# Isoperibol calorimetry: closing the main period too early

## Setup

- KCl dissolves in water as a standard: its molar enthalpy of solution $\Delta H$ is taken as known, and the run yields the heat capacity $C$ of the filled calorimeter.
- Balance, with constant $C$, $k>0$ and $T_\infty$ (constant stirring power is absorbed in $T_\infty$):

$$\frac{dT}{dt}=\frac{P}{C}-k\,(T-T_\infty)$$

- $P$: heat released by dissolution per unit time, negative if heat is absorbed. Dissolution starts at $t=0$, where $T=T_b$; the main period ends at $t_e$, where $T=T_e$.
- Sought: $\Delta T_{ad}=\int_0^\infty (P/C)\,dt$, then $C=-n\,\Delta H/\Delta T_{ad}$.
- Drift rate $g$ = temperature change over a window divided by its length; $T_i$, $T_f$ = time-averaged temperatures of the fore and after windows.

Model run: $n$ = 0.02 mol. Assumed parameters: $\Delta H$ = 17.5 kJ/mol, $C$ = 450 J/K, $k$ = 10⁻⁴ s$^{-1}$, $T_b-T_\infty$ = 0.3 K, and $P\propto e^{-t/\tau}$ with $\tau$ = 60 s. With $A=\Delta T_{ad}/(1-k\tau)$, the balance gives for $t\ge 0$

$$T-T_\infty=(T_b-T_\infty+A)\,e^{-kt}-A\,e^{-t/\tau}$$

Before $t=0$, $P=0$ and $T-T_\infty=(T_b-T_\infty)\,e^{-kt}$. All readings below are computed from these two expressions. The fore window is the last 300 s before $t=0$.

## Wrong attempt (the result is false)

1. Close the main period at $t_e$ = 240 s and take the next 300 s as the after period.
2. Rates: $g_i$ = −3.05 × 10⁻⁵ K/s, $g_f$ = −1.05 × 10⁻⁶ K/s. Mean temperatures: $T_f-T_i$ = −0.766 K.
3. "Both windows are pure drift", so

$$k'=\frac{g_i-g_f}{T_f-T_i}$$

   which gives $k'$ = 3.84 × 10⁻⁵ s$^{-1}$.

4. Pure fore drift means $g_i=-k(T_i-T_\infty)$, which eliminates $T_\infty$:

$$\Delta T'=T_e-T_b+k'\int_0^{t_e}(T-T_i)\,dt-g_i t_e$$

   This gives $\Delta T'$ = −0.755 K.

5. **Wrong answer:** $C'=-n\,\Delta H/\Delta T'$ = 464 J/K.

## Symptom

Split the after period into halves and compute $k$ from each, with the same fore window:

| Half | Apparent $k$ (s$^{-1}$) |
|---|---|
| first | −1.37 × 10⁻⁵ |
| second | 9.06 × 10⁻⁵ |

One positive constant $k$ must come out of both halves. Here the values disagree, and the first is negative.

## Faulty line

Step 3. Salt is still dissolving after $t_e$, so the after window is not pure exponential drift.

## Mended derivation

Average the balance over each window. With $P=0$ in the fore window and $\bar p_f$ the mean of $P/C$ in the after window,

$$g_i=-k(T_i-T_\infty),\qquad g_f=\bar p_f-k(T_f-T_\infty)$$

Subtract:

$$\frac{g_i-g_f}{T_f-T_i}=k-\frac{\bar p_f}{T_f-T_i}$$

The quotient equals $k$ when $\bar p_f=0$.

Integrate the balance over the main period:

$$\int_0^{t_e}\frac{P}{C}\,dt=T_e-T_b+k\int_0^{t_e}(T-T_\infty)\,dt$$

The left side is $\Delta T_{ad}$ when no heat is exchanged by dissolution after $t_e$. This is the Regnault-Pfaundler correction.

Move $t_e$ to 1200 s. The fraction of heat still to come is $e^{-t_e/\tau}$ = 2.06 × 10⁻⁹. The same formulas now give

- $k$ = 1.00 × 10⁻⁴ s$^{-1}$
- $\Delta T_{ad}$ = −0.778 K
- **$C$ = 450 J/K**, the value put into the model.

**Equal-area form.** Extend the exponential fore drift $T_1(t)$ and after drift $T_2(t)$ into the main period. Both obey the balance with $P=0$. Integrating the balance for $T-T_1$ up to $t_x$ and for $T_2-T$ from $t_x$ on gives

$$\Delta T_{ad}=T_2(t_x)-T_1(t_x)+k\left[\int_0^{t_x}(T-T_1)\,dt-\int_{t_x}^{t_e}(T_2-T)\,dt\right]$$

Equal areas cancel the bracket, so the gap between the drift curves at $t_x$ is $\Delta T_{ad}$.

For the exponential $P$ above, with $k\tau<1$ and $t_e\to\infty$, the gap is $A\,e^{-kt}$. Setting it equal to $\Delta T_{ad}$:

$$t_x=-\frac{\ln(1-k\tau)}{k}\;\to\;\tau\quad(k\tau\to0)$$

In that limit, $1-1/e$, or 63 percent, of the heat has been exchanged at $t_x$. In the model run $t_x$ = 60.2 s.

## Size of the error

Subtract the true $\Delta T_{ad}$ from the wrong attempt:

$$\Delta T'-\Delta T_{ad}=-\int_{t_e}^{\infty}\frac{P}{C}\,dt-\frac{\bar p_f}{T_f-T_i}\int_0^{t_e}(T-T_i)\,dt$$

Both terms are positive here, while $\Delta T_{ad}$ is negative, so both shrink the temperature drop:

- heat missed after $t_e$: 1.83 percent of $|\Delta T_{ad}|$
- $k$ too small: 1.12 percent
- together: 2.95 percent

The calibrated $C'$ is therefore too high by 3.04 percent in this model run.

The calibrated heat capacity $C'$ is plotted against the end of the main period $t_e$, with $\tau$ = 60 s, $k$ = 10⁻⁴ s$^{-1}$, $T_b-T_\infty$ = 0.3 K and both windows 300 s long. It lies well above the true $C$ when the main period is closed early, and falls towards it as $t_e$ moves later.

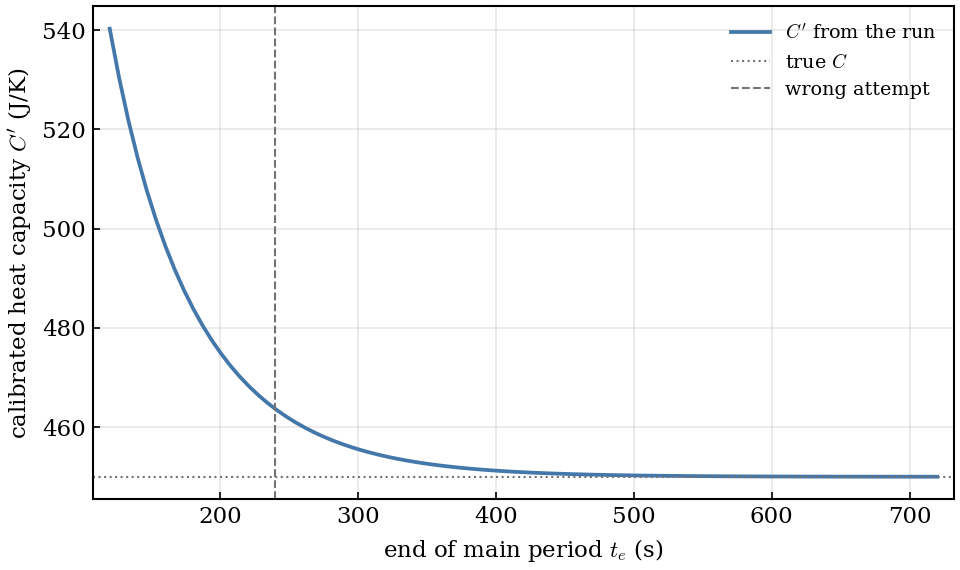

